# The inhomogeneous Ornstein–Zernike equation as a functional inverse

## 1. Premises and notation

I want to derive the Ornstein–Zernike (OZ) equation from the fact that two functional derivatives are inverse to each other: the response of the density to the potential, and the response of the potential to the density. I use four premises.

- **P1.** The system is a classical fluid of identical structureless particles in three dimensions, in the grand canonical ensemble at temperature $T$ and chemical potential $\mu$. I write $\beta=1/k_BT$, and $\Lambda$ is the thermal wavelength.
- **P2.** The particle centres are confined to a bounded region $D$ of volume $V$. The interaction energy $U_N$ of $N$ particles is symmetric in their positions, with $U_0=U_1=0$ and $U_N\ge -BN$ for some constant $B\ge0$. It may be $+\infty$, as for overlapping hard cores, and it need not be a sum of pair terms.
- **P3.** The external potential $\phi(\mathbf r)$ is bounded on $D$. Hard walls enter through the shape of $D$.
- **P4.** The map from density to potential, whose existence I prove in section 3, is differentiable at the densities considered.

I abbreviate $\mathbf r_1$ by $1$, $d^3r_1$ by $d1$ and $\delta(\mathbf r_1-\mathbf r_2)$ by $\delta(1,2)$. Integrals run over $D$ until I pass to the bulk. Functional derivatives are taken at fixed $T$ and $U_N$, with the convention $\delta A=\int d1\,[\delta A/\delta f(1)]\,\delta f(1)$. The chemical and external potentials enter through the combination

$$u(1)=\mu-\phi(1),\qquad \psi(1)=\beta u(1).$$

With the microscopic density $\hat\rho(1)=\sum_i\delta(\mathbf r_1-\mathbf x_i)$, where $\mathbf x_i$ are the particle positions, the grand partition function is

$$\Xi[\psi]=\sum_{N=0}^\infty\frac{1}{N!\,\Lambda^{3N}}\int d\mathbf x^N\exp\Big(-\beta U_N+\int d1\,\psi(1)\hat\rho(1)\Big).\tag{1}$$

Put $w=\Lambda^{-3}e^{\beta B+\sup\psi}$. By P2 and P3 the $N$th term is at most $(wV)^N/N!$, so $1\le\Xi\le e^{wV}$. The same majorant lets me differentiate the series term by term.

## 2. Response of the density to the potential

Each derivative with respect to $\psi$ brings down one factor $\hat\rho$ in (1). The first derivative of $\ln\Xi$ is therefore the equilibrium density,

$$\frac{\delta\ln\Xi}{\delta\psi(1)}=\frac1\Xi\frac{\delta\Xi}{\delta\psi(1)}=\langle\hat\rho(1)\rangle\equiv\rho(1).\tag{2}$$

In the second derivative one term comes from differentiating $\delta\Xi/\delta\psi$ and one from the prefactor $1/\Xi$:

$$H(1,2)\equiv\frac{\delta\rho(1)}{\delta\psi(2)}=\langle\hat\rho(1)\hat\rho(2)\rangle-\rho(1)\rho(2).\tag{3}$$

So the response kernel $H$ is the covariance of the density, and it is symmetric in its arguments.

The product $\hat\rho(1)\hat\rho(2)$ is a double sum over particles $i$ and $j$. The terms with $i=j$ add up to $\delta(1,2)\hat\rho(1)$. The average of the terms with $i\ne j$ defines the pair density $\rho^{(2)}(1,2)$, and I define the total correlation function $h$ by

$$\rho^{(2)}(1,2)=\rho(1)\rho(2)\,[1+h(1,2)].$$

With this split, (3) becomes

$$H(1,2)=\rho(1)\,\delta(1,2)+\rho(1)\rho(2)\,h(1,2).\tag{4}$$

The definition of $h$ requires a nonzero density. The term $N=1$ of (1) gives $\rho(1)\ge p_1(1)$, where $p_1=e^{\psi}/(\Lambda^3\Xi)$, and by P3 the function $p_1$ has a lower bound $p_{\min}>0$. The majorant of section 1 gives the upper bounds $\rho\le we^{wV}$ and $\rho^{(2)}\le w^2e^{wV}$. Hence $\rho$, $1/\rho$ and $h$ are bounded, and $H$ is a bounded operator on the square-integrable functions on $D$.

## 3. Why the inverse exists

For a real function $f$ I form the observable $A=\int d1\,f(1)\hat\rho(1)=\sum_if(\mathbf x_i)$ and call its mean $m$. By (3), the quadratic form of $H$ is the variance of $A$:

$$(f,Hf)\equiv\int d1\,d2\,f(1)H(1,2)f(2)=\langle(A-m)^2\rangle\ge0.\tag{5}$$

I need a positive lower bound. Every particle number contributes a non-negative amount to the variance, so I may drop all contributions except $N=0$ and $N=1$. The empty system has probability $1/\Xi$ and $A=0$. A single particle at position $1$ has probability density $p_1(1)$ and $A=f(1)$. Thus

$$(f,Hf)\ge\frac{m^2}{\Xi}+p_{\min}\int d1\,[f(1)-m]^2.$$

Integrating the inequality $f^2\le2(f-m)^2+2m^2$ over $D$ gives $\int f^2\le2\int(f-m)^2+2Vm^2$. Comparing the two right-hand sides term by term, I obtain

$$(f,Hf)\ge\kappa\int d1\,f(1)^2,\qquad\kappa=\tfrac12\min\Big(p_{\min},\frac1{V\Xi}\Big)>0.\tag{6}$$

A bounded symmetric operator with a positive lower bound has a bounded, positive inverse, so $H^{-1}$ exists. The grand canonical premise is needed here: at fixed $N$ a constant $f$ would give an $A$ without fluctuations, and $H$ would have a zero eigenvalue.

The same bound makes the map $\psi\mapsto\rho$ one-to-one. Take two potentials $\psi_0$ and $\psi_1$ whose difference $\Delta=\psi_1-\psi_0$ is nonzero on a set of positive volume, and join them by $\psi_t=\psi_0+t\Delta$ with $0\le t\le1$. By (3), $d\rho_t/dt=H_t\Delta$, so

$$\int d1\,\Delta(1)\,[\rho_1(1)-\rho_0(1)]=\int_0^1dt\,(\Delta,H_t\Delta)>0.$$

The two densities therefore differ. Each density produced by a bounded potential determines that potential, and I can write $\psi[\rho]$.

## 4. Response of the potential to the density

I define the intrinsic free energy $F$ as the Legendre transform of $\ln\Xi$,

$$\beta F[\rho]=\int d1\,\rho(1)\psi(1)-\ln\Xi[\psi],\qquad\psi=\psi[\rho].\tag{7}$$

A change $\delta\rho$ brings with it a change $\delta\psi$, by P4. The first term of (7) changes by $\int(\psi\,\delta\rho+\rho\,\delta\psi)$, and by (2) the logarithm changes by $\int\rho\,\delta\psi$. The terms in $\delta\psi$ cancel, which leaves

$$\frac{\delta\,\beta F}{\delta\rho(1)}=\psi(1).\tag{8}$$

For the ideal gas, $U_N=0$, the integrals in (1) factorise and the series is an exponential: $\ln\Xi=\Lambda^{-3}\int d1\,e^{\psi(1)}$. Equation (2) then gives $\rho=e^\psi/\Lambda^3$, so that $\psi=\ln(\rho\Lambda^3)$ and $\ln\Xi=\int d1\,\rho(1)$. Inserting both in (7), I find

$$\beta F_{\rm id}[\rho]=\int d1\,\rho(1)\big[\ln\big(\rho(1)\Lambda^3\big)-1\big].\tag{9}$$

For the interacting fluid I define the excess free energy as $F_{\rm ex}=F-F_{\rm id}$, with both functionals evaluated at the same density. Its derivatives define the direct correlation functions, with the sign convention

$$c^{(1)}(1)=-\beta\frac{\delta F_{\rm ex}}{\delta\rho(1)},\qquad c^{(2)}(1,2)=\frac{\delta c^{(1)}(1)}{\delta\rho(2)}=-\beta\frac{\delta^2F_{\rm ex}}{\delta\rho(1)\,\delta\rho(2)}.\tag{10}$$

The derivative of (9) is $\ln(\rho\Lambda^3)$, so (8) reads

$$\psi(1)=\ln\big(\rho(1)\Lambda^3\big)-c^{(1)}(1).\tag{11}$$

I differentiate once more, using $\delta\rho(1)/\delta\rho(2)=\delta(1,2)$ in the logarithm:

$$K(1,2)\equiv\frac{\delta\,\beta u(1)}{\delta\rho(2)}=\frac{\delta(1,2)}{\rho(1)}-c^{(2)}(1,2).\tag{12}$$

By (8), $K$ is also the second derivative of $\beta F$. At this point $h$ has been defined from the pair density and $c^{(2)}$ from the free energy, and no relation between them has been assumed.

## 5. The Ornstein–Zernike equation

Going from $\psi$ to $\rho$ and back is the identity map. The chain rule for this composition gives

$$\int d3\,K(1,3)H(3,2)=\int d3\,\frac{\delta\psi(1)}{\delta\rho(3)}\frac{\delta\rho(3)}{\delta\psi(2)}=\delta(1,2).\tag{13}$$

Thus $K=H^{-1}$. Since $H$ is symmetric, so are $K$ and $c^{(2)}$. I insert (12) and (4) in (13):

$$\int d3\,\Big[\frac{\delta(1,3)}{\rho(1)}-c^{(2)}(1,3)\Big]\big[\rho(3)\delta(3,2)+\rho(3)\rho(2)h(3,2)\big]=\delta(1,2).$$

The product has four terms.

1. The two delta functions give $\delta(1,2)$.
2. The first delta function with the $h$ term gives $\rho(2)h(1,2)$, because $\rho(3)$ becomes $\rho(1)$ and cancels the denominator.
3. The $c^{(2)}$ term with the second delta function gives $-c^{(2)}(1,2)\rho(2)$.
4. The $c^{(2)}$ term with the $h$ term gives $-\rho(2)\int d3\,c^{(2)}(1,3)\rho(3)h(3,2)$.

The first term cancels the right-hand side. The other three share the factor $\rho(2)$, which is positive by section 2. Dividing by it, I arrive at the **inhomogeneous Ornstein–Zernike equation**,

$$\boxed{\,h(1,2)=c^{(2)}(1,2)+\int d3\,c^{(2)}(1,3)\,\rho(3)\,h(3,2)\,}\tag{14}$$

It holds under P1–P4. Every step from (13) to (14) can be reversed, so (14) is equivalent to $KH=1$. Because an inverse is unique, either of $h$ and $c^{(2)}$ determines the other at a given density profile. To obtain both, I need a further input, such as a functional $F_{\rm ex}$ or a second relation between them, called a closure.

## 6. A check on an inhomogeneous system

I test (14) on a system where I can compute both functions separately. Take hard spheres of diameter $\sigma$, and let $D$ consist of three balls A, B, C of diameter $\sigma/5$, with centres on a line at spacing $3\sigma/4$. Each of these cells holds at most one particle centre. A particle in B excludes particles from A and C, while A and C can be occupied together. For any bounded $\psi$, put $z_a=\Lambda^{-3}\int_ad1\,e^{\psi(1)}$ for cell $a$. Then

$$\Xi=(1+z_A)(1+z_C)+z_B.$$

The mean occupations $n_a=z_a\,\partial\ln\Xi/\partial z_a$ are

$$n_A=\frac{z_A(1+z_C)}{\Xi},\qquad n_B=\frac{z_B}{\Xi},\qquad n_C=\frac{z_C(1+z_A)}{\Xi},$$

and by (2) the density in cell $a$ is $\rho=(n_a/z_a)\,e^\psi/\Lambda^3$.

**The pair density.** It vanishes for every pair of cells except A with C, so $h=-1$ for all those other pairs. For A with C it equals $e^{\psi(1)+\psi(2)}/(\Lambda^6\Xi)$. Dividing by the two densities gives

$$h_{AC}=\frac{\Xi}{(1+z_A)(1+z_C)}-1=\frac{n_B}{1-n_B}.$$

**The free energy.** By (11), $c^{(1)}=\ln(n_a/z_a)$ in cell $a$. I express this through the occupations by introducing

$$s_A=1-n_A-n_B=\frac{1+z_C}{\Xi},\qquad s_C=1-n_B-n_C=\frac{1+z_A}{\Xi}.$$

Then $c^{(1)}_A=\ln s_A$, $c^{(1)}_C=\ln s_C$ and $c^{(1)}_B=\ln[s_As_C/(1-n_B)]$. These are the derivatives $-\partial(\beta F_{\rm ex})/\partial n_a$ of

$$\beta F_{\rm ex}=\Phi(n_A+n_B)+\Phi(n_B+n_C)-\Phi(n_B),$$

where $\Phi(n)=n+(1-n)\ln(1-n)$. A functional derivative at a point of cell $a$ acts on this expression as $\partial/\partial n_a$. The values of $c^{(2)}$ are therefore

$$c_{AA}=c_{AB}=-\frac1{s_A},\qquad c_{CC}=c_{BC}=-\frac1{s_C},$$

$$c_{BB}=-\frac1{s_A}-\frac1{s_C}+\frac1{1-n_B},\qquad c_{AC}=0.$$

**The comparison.** Equation (14) reduces to $h_{ab}=c_{ab}+\sum_jc_{aj}n_jh_{jb}$. For the pair AA its right-hand side is $(-1+n_A+n_B)/s_A=-1$, which is $h_{AA}$. For the pair AC it is

$$-\frac{n_A}{s_A}\,\frac{n_B}{1-n_B}+\frac{n_B}{s_A}=\frac{n_B}{1-n_B},$$

which is $h_{AC}$. The remaining pairs follow by the same substitution. Cells A and C are thus correlated although $c_{AC}=0$, and the integral term of (14) supplies the whole of that correlation.

## 7. Stability

At fixed $\psi$, with equilibrium density $\rho$, I define the grand potential of a trial density $\rho'$ by

$$\beta\Omega[\rho']=\beta F[\rho']-\int d1\,\psi(1)\rho'(1).$$

Let $\psi'$ be the potential that produces $\rho'$. Using (7) for both densities, I get

$$\beta\Omega[\rho']-\beta\Omega[\rho]=\ln\Xi[\psi]-\ln\Xi[\psi']-\int d1\,\rho'(1)\,[\psi(1)-\psi'(1)].$$

By (2), the right-hand side is the height of $\ln\Xi$ at $\psi$ above its tangent at $\psi'$. By (6), $\ln\Xi$ is strictly convex along the line joining the two potentials, so this height is positive for $\rho'\ne\rho$. The equilibrium density therefore minimises $\Omega$.

Now I put $\rho'=\rho+\delta\rho$ and expand. The linear term vanishes by (8), and the quadratic term has the kernel (12):

$$\beta\,\Delta\Omega=\frac12\int d1\,d2\,\delta\rho(1)\Big[\frac{\delta(1,2)}{\rho(1)}-c^{(2)}(1,2)\Big]\delta\rho(2)+o(\delta\rho^2).\tag{15}$$

Writing $\delta\rho=Hf$ turns this term into $\tfrac12(f,Hf)$, which is positive for nonzero $f$. The curvature of the grand potential is the inverse of the density covariance: along an eigenfunction of $H$, a large variance means a small curvature.

## 8. The uniform fluid

For the bulk I add two premises.

- **P5.** With $\phi=0$, the limit $V\to\infty$ at fixed $\mu$ and $T$ gives a homogeneous, isotropic state of density $\rho>0$, in which (3)–(5), (14) and (15) continue to hold.
- **P6.** The functions $h(r)$ and $c(r)\equiv c^{(2)}(r)$, with $r=|\mathbf r_1-\mathbf r_2|$, are absolutely integrable over space.

My Fourier convention for a radial function is

$$\tilde f(k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}f(r)=4\pi\int_0^\infty dr\,r^2f(r)\,\frac{\sin kr}{kr}.\tag{16}$$

By P6, $\tilde h$ and $\tilde c$ are finite and continuous. The density in (14) is now constant and the integral is a convolution, so the convolution theorem gives

$$\tilde h(k)=\tilde c(k)+\rho\,\tilde c(k)\,\tilde h(k).\tag{17}$$

I define the structure factor as $S(k)=1+\rho\tilde h(k)$, so that the transform of (4) is $\rho S(k)$. Multiplying out and using (17),

$$(1-\rho\tilde c)(1+\rho\tilde h)=1+\rho\,(\tilde h-\tilde c-\rho\tilde c\tilde h)=1.$$

Both factors are finite and their product is one, so neither vanishes, and

$$\boxed{\,S(k)=\frac1{1-\rho\,\tilde c(k)}\,}\tag{18}$$

**The sign.** The constant $\kappa$ in (6) depends on $V$, so for the infinite system I use (5) instead. By Parseval's theorem it reads $(2\pi)^{-3}\int d^3k\,|\tilde f(\mathbf k)|^2\rho S(k)\ge0$. If $S$ were negative at some $k$, continuity would make it negative on a shell around that value, and an $f$ with its transform concentrated in the shell would violate the inequality. Hence $S\ge0$. Since $S$ cannot vanish, it is positive, and (18) gives the stability condition

$$\boxed{\,\rho\,\tilde c(k)<1\quad\text{for every }k\,}\tag{19}$$

**The cost of a density wave.** I insert $\delta\rho=\epsilon\cos(\mathbf k\cdot\mathbf r)$ with $k\ne0$ in (15). Convolution with $c$ multiplies the cosine by $\tilde c(k)$, and the spatial mean of $\cos^2$ is $1/2$. To second order in $\epsilon$ the cost per volume is

$$\frac{\beta\,\Delta\Omega}{V}=\frac{\epsilon^2}{4\rho}\,[1-\rho\tilde c(k)]=\frac{\epsilon^2}{4\rho S(k)}.\tag{20}$$

If a model functional gives $\rho\tilde c(k)>1$ at some $k$, a weak wave of that wavenumber lowers its grand potential, and its uniform state is no minimum. If it gives $\rho\tilde c(k)=1$, the quadratic cost vanishes and (17) has no finite solution there, which contradicts P6.

**The linear response.** A weak external potential $\beta\phi=v\cos(\mathbf k\cdot\mathbf r)$ means $\delta\psi=-\beta\phi$. To first order in $v$, (3) gives

$$\delta\rho/\rho=-S(k)\,v\cos(\mathbf k\cdot\mathbf r).\tag{21}$$

A uniform shift $\delta\psi=\beta\,\delta\mu$ gives in the same way $\delta\rho=\rho S(0)\,\beta\,\delta\mu$. With the Gibbs–Duhem relation $dP=\rho\,d\mu$ for the pressure $P$ at fixed temperature, this becomes

$$\beta\Big(\frac{\partial P}{\partial\rho}\Big)_T=\frac1{S(0)}=1-\rho\tilde c(0).\tag{22}$$

The case $k=0$ of (19) is therefore the condition of positive compressibility.

**The iterated equation.** Repeated substitution of (17) into itself generates the geometric series $\tilde c\sum_{j\ge0}(\rho\tilde c)^j$, which converges when $|\rho\tilde c|<1$ and diverges otherwise. Condition (19) sets no lower bound on $\rho\tilde c$, so the inverse (18) can exist where this series diverges.

## 9. Numerical illustration: hard spheres

I take hard spheres of diameter $\sigma$ at packing fraction $\eta=\pi\rho\sigma^3/6$ equal to 0.4, so that $\rho\sigma^3$ = 0.764. As the model I adopt the Percus–Yevick closure, which for hard spheres sets $c(r)=0$ for $r>\sigma$ alongside the core condition $h(r)=-1$ for $r<\sigma$. All numbers below belong to this model. With $x=r/\sigma$, the Wertheim–Thiele solution inside the core is

$$c=-(a+bx+dx^3),$$

$$a=\frac{(1+2\eta)^2}{(1-\eta)^4},\qquad b=-\frac{6\eta(1+\eta/2)^2}{(1-\eta)^4},\qquad d=\frac{\eta a}{2}.$$

Here $a$ = 25, $b$ = −26.7 and $d$ = 5. I put $q=k\sigma$ and $p(x)=x(a+bx+dx^3)$. Since $4\pi\rho\sigma^3=24\eta$, equation (16) gives

$$\rho\tilde c=-\frac{24\eta}{q}\int_0^1dx\,p(x)\sin qx=-24\eta\,(aI_2+bI_3+dI_5),\tag{23}$$

where $I_n=q^{-1}\int_0^1dx\,x^{n-1}\sin qx$. Repeated integration by parts yields

$$I_2=\frac{\sin q-q\cos q}{q^3},\qquad I_3=\frac{2q\sin q-(q^2-2)\cos q-2}{q^4},$$

$$I_5=\frac{(4q^3-24q)\sin q-(q^4-12q^2+24)\cos q+24}{q^6}.$$

As $q\to0$, $I_n\to1/(n+1)$, so $1-\rho\tilde c(0)=1+24\eta\,(a/3+b/4+d/6)$. Over the common denominator $(1-\eta)^4$ the cubic and quartic terms of the numerator cancel, leaving $1+4\eta+4\eta^2$. Hence $1-\rho\tilde c(0)=a$, and (22) gives $\beta(\partial P/\partial\rho)_T$ = 25.

The table follows from (23) and (18). It includes the main peak $q_m$, which I locate as a zero of $d(\rho\tilde c)/dq$.

| $q=k\sigma$ | $\rho\tilde c$ | $S$ |
|---|---|---|
| 0 | −24 | 0.0400 |
| 3 | −11.1 | 0.0825 |
| 5 | −1.51 | 0.399 |
| $q_m$ = 6.64 | 0.512 | 2.05 |
| 9 | −0.380 | 0.725 |
| 12 | 0.133 | 1.15 |

**Stability at every wavenumber.** For large $q$, one integration by parts in (23), with $p(0)=0$, gives

$$\rho\tilde c=\frac{24\eta}{q^2}\Big[p(1)\cos q-\int_0^1dx\,p'(x)\cos qx\Big].\tag{24}$$

By the Cauchy–Schwarz inequality, $|\rho\tilde c|\le C/q^2$ with $C=24\eta\,[\,|p(1)|+(\int_0^1p'^2dx)^{1/2}]$ = 137. Beyond $q$ = 20 this is below 0.343.

Up to that wavenumber I evaluate $\rho\tilde c$ on a grid of spacing $\Delta q$ = 0.25, and no grid value exceeds the value at $q_m$. To cover the gaps I bound the curvature. The identity $\sin y/y=\int_0^1dt\,\cos yt$ shows that the second derivative of $\sin y/y$ is at most $1/3$ in magnitude. The polynomial $a+bx+dx^3$ is positive in the core, because it decreases there and is positive at $x=1$. Therefore

$$\Big|\frac{d^2(\rho\tilde c)}{dq^2}\Big|\le M=8\eta\Big(\frac a5+\frac b6+\frac d8\Big),$$

with $M$ = 3.78. Between grid points the function exceeds its linear interpolant by at most $M\,\Delta q^2/8$. Together these estimates bound $\rho\tilde c$ from above by 0.541 at every $k$, so the model satisfies (19).

The structure factor peaks at $S$ = 2.05 where $\rho\tilde c$ comes closest to the stability limit of one, reaching 0.512 at $q_m$ = 6.64; beyond this peak $\rho\tilde c$ oscillates about zero and $S$ about one, with decreasing amplitude. I plot both functions from (23) and (18) against $q=k\sigma$ at $\eta$ = 0.4. The plot starts at $q=5$, because at smaller $q$ the value of $\rho\tilde c$ falls steeply, down to −24 at $q=0$.

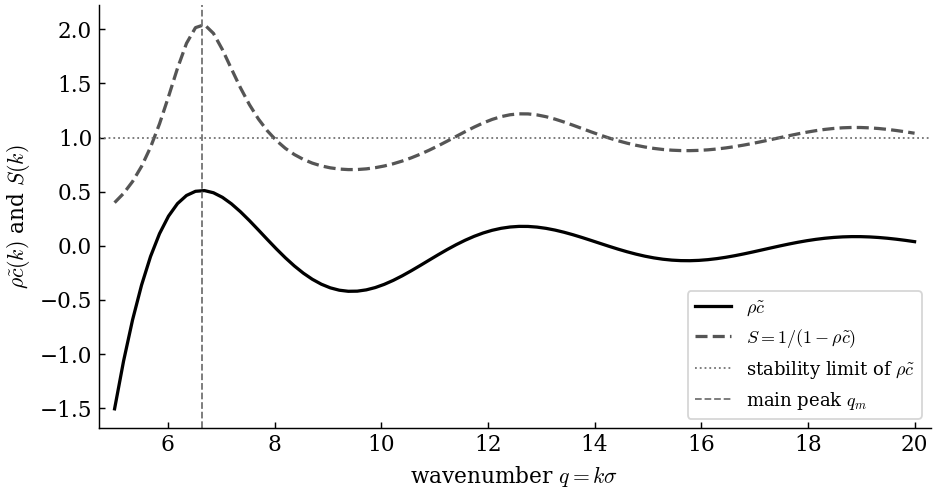

**Recovering the core.** If (18) inverts this $c$ correctly, it must return $h=-1$ inside the core. From (17), $\tilde h-\tilde c=\rho\tilde c^2/(1-\rho\tilde c)$, and the inverse transform at $r=0$ is

$$h(0)=-a+\frac1{12\pi\eta}\int_0^\infty dq\,\frac{q^2(\rho\tilde c)^2}{1-\rho\tilde c}.$$

I integrate numerically from $q_1$ = 0.05 to $q_2$ = 62.8. Below $q_1$ I use the value of $\rho\tilde c$ at $q=0$. Above $q_2$ I keep the leading term of (24) and replace $\cos^2q$ by its mean, which adds $[24\eta\,p(1)]^2/2q_2$ to the integral. The second term of $h(0)$ comes to 24.0, so $h(0)$ = −1.00, as the core condition requires.

**Reading the numbers.** At $k=0$ the value of $\rho\tilde c$ lies below $-1$, so the iterated series diverges there, while the inverse gives $S(0)$ = 0.0400. By (21), a weak potential of long wavelength modulates the density by that fraction of the ideal-gas response. At the main peak, of wavelength 0.946 $\sigma$, the stability margin $1-\rho\tilde c$ is 0.488. By (20), to second order in its amplitude, a density wave of this wavelength costs that fraction of what the same wave costs in the ideal gas at equal density, and by (21) the response to a weak potential is 2.05 times that of the ideal gas.